JOINT YIELD OF ERROR CORRECTION AND SPARE WORDS

Statement

A memory has W words of n ≥ 2 bits, check bits included. Each bit is faulty with probability p, independently of all others, and a faulty bit returns the complement of what was written. The code corrects one wrong bit per word, so a word with two or more faulty bits is counted as bad. There are R spare words. Each spare is taken to be usable and can replace any one bad word. The yield is the probability that at most R words are bad.

Let s = n(n−1)p²/2 and u = Ws. The Poisson form of the yield is

Y(R) = Σ_{j=0}^{R} e^(−u) u^j / j!

and the true yield Y_true(R) obeys

|Y_true(R) − Y(R)| ≤ u²/W + (2/3)(n−2)p u.   (1)

The right side tends to zero when W → ∞ and p → 0 at fixed n and u. In that limit the Poisson form is the yield.

Smallest model: two words of three bits, one spare

Each word stores one data bit as three copies and is read by majority vote. One faulty copy is outvoted; two or three give the wrong value. A word is therefore bad with probability

q = 3p²(1−p) + p³ = 3p² − 2p³.

The two words are independent, so zero, one or two of them are bad with probabilities (1−q)², 2q(1−q) and q². One spare fails to suffice when both words are bad:

Y_true(0) = (1−q)²,   Y_true(1) = 1 − q²,   Y_true(2) = 1.

The general statement has n = 3, W = 2, s = 3p² and u = 6p². For an assumed fault probability p = 0.1, the model gives q = 0.0280 and u = 0.0600:

R = 0: true 0.94478, Poisson 0.94176
R = 1: true 0.99922, Poisson 0.99827
R = 2: true 1, Poisson 0.99997

At R = 1 the difference is 9.46 × 10⁻⁴, within the bound 0.00580 from (1). At R = 2 the Poisson form stays below 1 because it gives weight to three or more bad words, which two words cannot supply.

The yield loss at R = 1 shows what the number of words does. For small p the true loss is q² ≈ 9p⁴, while the Poisson loss is 1 − (1+u)e^(−u) ≈ u²/2 = 18p⁴. The ratio tends to 2. For W words the same expansion gives W(W−1)s²/2 for the true loss and W²s²/2 for the Poisson loss. Their ratio W/(W−1) is 2 for two words and tends to 1 for many.

Proof of the general statement

1. One word. Let X be its number of faulty bits and q = P(X ≥ 2). Then

q = 1 − (1−p)^n − np(1−p)^(n−1).

Write C(k,m) for the binomial coefficient. For every integer k ≥ 0, the indicator of k ≥ 2 lies between C(k,2) − 2C(k,3) and C(k,2). For k = 0 and 1 all three are zero. For k ≥ 2 the lower expression equals C(k,2)(7−2k)/3, which is 1 at k = 2 and k = 3 and negative from k = 4 on, while C(k,2) ≥ 1. The expected values of C(X,2) and C(X,3) are C(n,2)p² = s and C(n,3)p³, hence

0 ≤ s − q ≤ 2C(n,3)p³ = (2/3)(n−2)p s.

2. All words. The words share no bits, so the number of bad words is binomial:

Y_true(R) = Σ_{j=0}^{R} C(W,j) q^j (1−q)^(W−j).

Le Cam's theorem for independent indicators bounds the difference between this sum and the Poisson sum of mean Wq by Wq². Since q ≤ s, this is at most Ws² = u²/W.

3. Change of mean. Let G(λ) = Σ_{j=0}^{R} e^(−λ) λ^j / j!. Differentiation leaves one term, G′(λ) = −e^(−λ) λ^R / R!. Its magnitude is a Poisson probability and so at most 1. Replacing Wq by u therefore changes the sum by at most u − Wq ≤ (2/3)(n−2)p u. Adding the two bounds gives (1).

Low-voltage SRAM cache

Take p = 10⁻⁵, n = 72 and W = 4194304 words. Then s = 2.556 × 10⁻⁷ and u = 1.072. The binomial and Poisson yields are:

R = 0: binomial 0.34247, Poisson 0.34230
R = 1: binomial 0.70945, Poisson 0.70927
R = 2: binomial 0.90608, Poisson 0.90598
R = 3: binomial 0.97631, Poisson 0.97627
R = 4: binomial 0.99512, Poisson 0.99511

By (1), no pair differs by more than 5.0 × 10⁻⁴. For a required yield of 0.99, three spares are too few and four suffice, by either sum.

How large may the fault probability be before a given number of spares no longer suffices? The Poisson yield loss 1 − Y(R) is plotted against p for one to four spares, with n = 72 and W = 4194304 held fixed; each curve meets the required yield where it crosses the permitted loss of 0.01. This crossing moves from p = 3.7 × 10⁻⁶ for one spare to 1.1 × 10⁻⁵ for four, and the given p lies between the crossings for three and four spares.

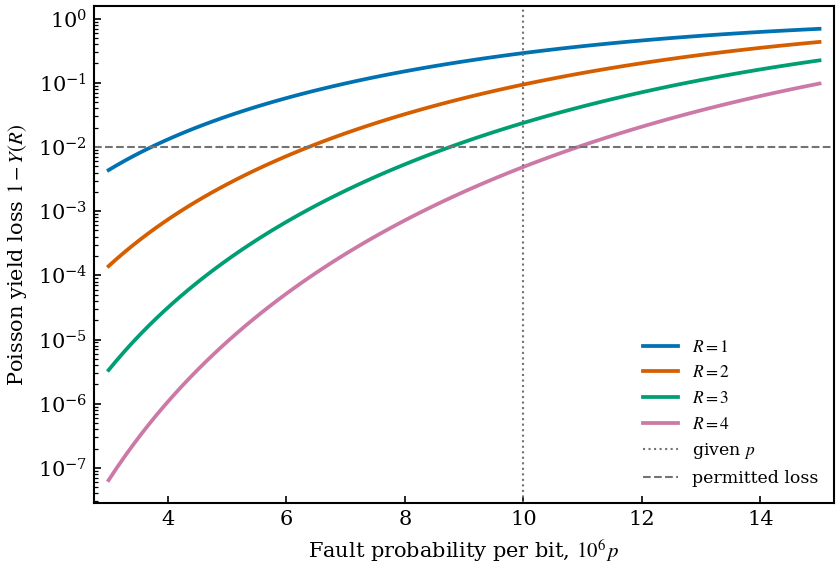

